LOCAL-MODE ISOTOPE SHIFTS FROM TWO-ATOM AND THREE-ATOM MODELS
Comments in the margin

[1] At "the force constants do not change with the isotope"

In the Born–Oppenheimer approximation the nuclei move in a potential energy that depends on nuclear charges and positions. Nuclear masses do not enter it. Exchanging one isotope for another therefore leaves the equilibrium positions and all second derivatives of the energy unchanged. This is the first premise below. The second is that displacements are small, so that the energy is kept to second order and the motion is harmonic.

Conventions: m is the mass of the impurity X, M the mass of one neighbouring host atom, and ω an angular frequency. A wavenumber ν̃ is converted by ω = 2πcν̃. Dots denote time derivatives.

[2] At "ω² = K[1/m + 1/(χM)]"

Let the impurity have displacement x along a line. Replace the moving part of the host by one body of mass χM with displacement y, where χ is a positive pure number. A spring of constant K joins the two:

m ẍ = −K(x − y)
χM ÿ = +K(x − y)

Divide each equation by its mass and subtract. With d = x − y,

d̈ = −K[1/m + 1/(χM)] d,

which is harmonic motion with

ω² = K[1/m + 1/(χM)].

The second normal mode of the pair is a common translation, with ω = 0. The model contains a further premise: χ and K keep their values when m changes. Without it a second isotope would bring new unknowns along with its new equation.

[3] At "two isotopes fix χ and K"

Call the lighter impurity isotope 1 and the heavier one 2, so m₁ < m₂. Subtracting the two expressions for ω² removes the host term:

ω₁² − ω₂² = K(1/m₁ − 1/m₂),
K = m₁m₂(ω₁² − ω₂²)/(m₂ − m₁).

Dividing them removes K instead. Put r = (ω₁/ω₂)² and z = 1/(χM). Then

r = (1/m₁ + z)/(1/m₂ + z).

Multiplying out gives r/m₂ + rz = 1/m₁ + z, hence z = (1/m₁ − r/m₂)/(r − 1), and

χ = m₁m₂(r − 1)/[M(m₂ − r m₁)].

K needs the frequencies themselves, whereas χ needs their ratio and the three masses.

[4] At "the ratio for H and D stays below √2"

Two differences locate r:

r − 1 = (1/m₁ − 1/m₂)/(1/m₂ + z),
m₂/m₁ − r = z(m₂/m₁ − 1)/(1/m₂ + z).

For positive z both right-hand sides are positive, so

1 < ω₁/ω₂ < √(m₂/m₁).

The upper bound is approached as χM → ∞, when the host body stands still and the impurity vibrates alone. For finite χM the host body carries part of the motion. Its inverse mass is the same for both isotopes, and this common term pulls the ratio towards 1.

With atomic masses of 1.007825 amu for H and 2.014102 amu for D the bound is 1.4137, which lies below √2. Conversely, a ratio outside the interval gives no positive χ, and such a pair of lines contradicts the premises.

[5] At "χ follows from the measured ratio"

The formula for χ contains the difference m₂ − r m₁, which goes to zero at the upper bound. To see what this does to an error in r, differentiate:

(1/χ) dχ/dr = 1/(r − 1) + m₁/(m₂ − r m₁)
= (m₂ − m₁)/[(r − 1)(m₂ − r m₁)].

In the allowed interval this is positive, so χ rises with r. If the frequency of the lighter isotope carries a small relative error δω₁/ω₁, then δr = 2r δω₁/ω₁, and

δχ/χ = A δω₁/ω₁, with A = 2r(m₂ − m₁)/[(r − 1)(m₂ − r m₁)].

The factor A belongs with every quoted χ, because it tells how many digits of the frequencies are used up.

[6] At "consider a bent bridge M–X–M with valence forces"

Put X at the origin and the two host atoms at distance R from it, in the directions

n₁ = (sin α, cos α), n₂ = (−sin α, cos α).

The angle at X is 2α, with 0 < α ≤ π/2. Let u be the displacement of X, and v₁, v₂ those of the ends. To first order the bond lengths change by

sᵢ = nᵢ·(vᵢ − u),

because a displacement perpendicular to a bond alters its length in second order.

"Valence forces" means the energy

V = ½k(s₁² + s₂²) + ½k_θ(δθ)²,

where δθ is the first-order change of the angle 2α. It is also a premise that each bond and the angle have their natural values at equilibrium. Otherwise the second-order parts of the lengths and of the angle, multiplied by the initial tension or torque, would add further quadratic terms to V. The ends are tied to X and to nothing else.

[7] At "the antisymmetric stretch separates by symmetry"

The mirror x → −x exchanges the two ends. Motions within the plane that change sign under it have the form

u = (p, 0), v₁ = (a, b), v₂ = (a, −b).

For these, the bond changes are

s₁ = (a − p) sin α + b cos α = −s₂.

The angle opens when the ends move along t₁ = (cos α, −sin α) and t₂ = (−cos α, −sin α) relative to X:

R δθ = t₁·(v₁ − u) + t₂·(v₂ − u)
= [(a − p) cos α − b sin α] + [−(a − p) cos α + b sin α] = 0.

Every force derived from ½k_θ(δθ)² contains the factor δθ. The bending term therefore exerts no force during this motion, whatever the value of k_θ.

[8] At "ω₃² = k[1/M + 2 sin²α/m]"

With the bending force gone, the force on end i is −k sᵢnᵢ, and X feels the opposite of the sum of both. Using s₂ = −s₁:

M ä = −k s₁ sin α
M b̈ = −k s₁ cos α
m p̈ = +2k s₁ sin α

The force on the second end is −k s₁(sin α, −cos α), so v₂ keeps the form (a, −b). The force on X has no y component, so u keeps the form (p, 0). The motion stays within the assumed pattern. Now differentiate s₁ twice:

s̈₁ = (ä − p̈) sin α + b̈ cos α
= −k s₁[sin²α/M + 2 sin²α/m + cos²α/M].

Since sin²α + cos²α = 1,

ω₃² = k[1/M + 2 sin²α/m].

The factor 2 arises because both bonds push X in the same direction. One factor sin α projects the bond force onto x, and the other projects the motion of X back onto the bond.

A coupling energy k′s₁s₂ between the bonds would change the restoring force of bond 1 from k s₁ to k s₁ + k′s₂ = (k − k′)s₁. It replaces k by k − k′ in ω₃² and leaves the dependence on the masses and on α as it stands.

[9] At "compare with the diatomic form"

Take the factor 2 sin²α out of the bracket:

ω₃² = 2k sin²α [1/m + 1/(2M sin²α)].

This is the two-atom formula with

K = 2k sin²α, χ = 2 sin²α = 1 − cos 2α.

So χ has a geometric meaning in the bridge, and it cannot exceed 2. When M is known, two impurity isotopes already give the angle:

2α = arccos(1 − χ).

The solution is unique for 0 < 2α ≤ π. A fit with χ > 2 excludes the bridge under the stated premises, although the two-atom formula still accepts it.

[10] At "the angle follows from impurity and host isotope shifts"

Suppose the host atoms can be exchanged too, both ends together, from mass M₁ to M₂. Exchanging one end would remove the mirror symmetry used in comment 7. Define two slopes, the first at fixed M and the second at fixed m:

S_X = [ω₃²(m₁) − ω₃²(m₂)]/(1/m₁ − 1/m₂) = 2k sin²α,
S_host = [ω₃²(M₁) − ω₃²(M₂)]/(1/M₁ − 1/M₂) = k.

Their quotient gives the angle:

sin²α = S_X/(2S_host).

The slopes must also reproduce the frequency itself,

ω₃² = S_X/m + S_host/M,

since ω₃² is a sum of terms proportional to the inverse masses. The host shift is thus a test as well as a second route: impurity shifts with known M predict S_host, and a measured S_host that disagrees refutes at least one premise.

[11] At "the same formula is used for a substitutional impurity"

An impurity on the Ga site of zinc-blende GaAs has four As neighbours at the corners of a tetrahedron, and not two. The bond directions satisfy nᵢ·nᵢ = 1 and nᵢ·nⱼ = −1/3 for i ≠ j. Take bond-stretching forces of constant k and, as an additional premise, no angular forces. The mirror argument of comment 7 does not remove them here: moving the impurity towards the midpoint of two neighbours opens the angle between their bonds in first order.

The equations of motion are M v̈ᵢ = −k sᵢnᵢ and m ü = k Σⱼ sⱼnⱼ. Projected on bond i they give

s̈ᵢ = −(k/M) sᵢ − (k/m) Σⱼ (nᵢ·nⱼ) sⱼ.

For a pattern with s₁ + s₂ + s₃ + s₄ = 0, the three other bonds sum to −sᵢ, and

Σⱼ (nᵢ·nⱼ) sⱼ = sᵢ + sᵢ/3 = (4/3) sᵢ.

There are three independent patterns of this kind, all with

ω² = k[1/M + 4/(3m)], that is, χ = 4/3.

The remaining pattern has four equal sᵢ. Its sum vanishes, the impurity stays at rest, and ω² = k/M contains no m.

A bridge with cos 2α = −1/3 has χ = 1 − cos 2α = 4/3 as well. The impurity isotope shift of this line alone therefore cannot distinguish a two-bond bridge at the tetrahedral angle from the four-bond site with stretching forces. An angle computed from χ presupposes the number of bonds.

[12] At "example: ¹⁰B and ¹¹B on the Ga site in GaAs"

The masses are m₁ = 10.012937 amu for ¹⁰B, m₂ = 11.009305 amu for ¹¹B and M = 74.921595 amu for As. The line positions are assumed readings of a model system, not measurements: 543 cm⁻¹ for ¹⁰B and 520 cm⁻¹ for ¹¹B. The reading of the ¹⁰B line has an assumed tolerance of ±0.3 cm⁻¹, while the ¹¹B line is held fixed.

Bound. The ratio of the readings is 1.0442, below √(m₂/m₁) = 1.0486. A positive χ exists.

Two-atom fit. The formulas of comment 3 give

χ = 1.46, K = 159 N/m.

Error. The factor of comment 5 is A = 264. Recomputing χ at the two ends of the tolerance gives 1.27 and 1.71. The small difference between the boron masses and the closeness of the ratio to its bound turn a small reading error into a wide interval for χ.

The position of the ¹⁰B line is varied in the plot of the fitted χ, with the ¹¹B line held at 520 cm⁻¹ and the three masses fixed. The curve steepens as the ¹⁰B line moves up, and it crosses the four-bond value 4/3 of comment 11 between the two ends of the tolerance.

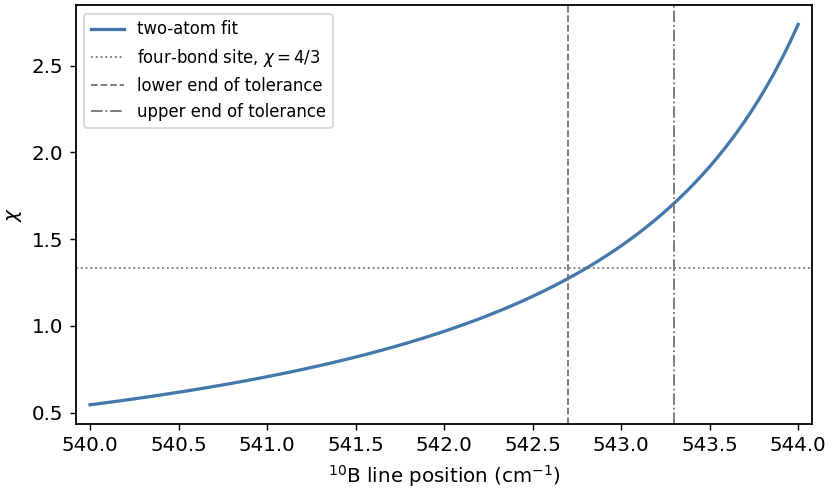

Geometry. The value 4/3 of the four-bond model lies inside this interval. With χ = 4/3 and the ¹¹B line as input, the ¹⁰B line is predicted at 542.80 cm⁻¹, which is within the tolerance of the assumed reading. The bond constant is then k = ω₂²/[1/M + 4/(3m₂)] = 118 N/m.

Angle. Read as a two-bond bridge, the central χ would mean 2α = 117.5°, and the tolerance would spread this from 105.9° to 135.0°. The tetrahedral angle, 109.5°, lies within that range. For the four-bond site the central value is an equivalent angle, a restatement of χ, and gives no evidence of a distorted site. A ¹⁰B reading above 543.6 cm⁻¹ but below the bound of comment 4, here 545.3 cm⁻¹, with the ¹¹B line unchanged, would give χ > 2 and leave the bridge without any angle.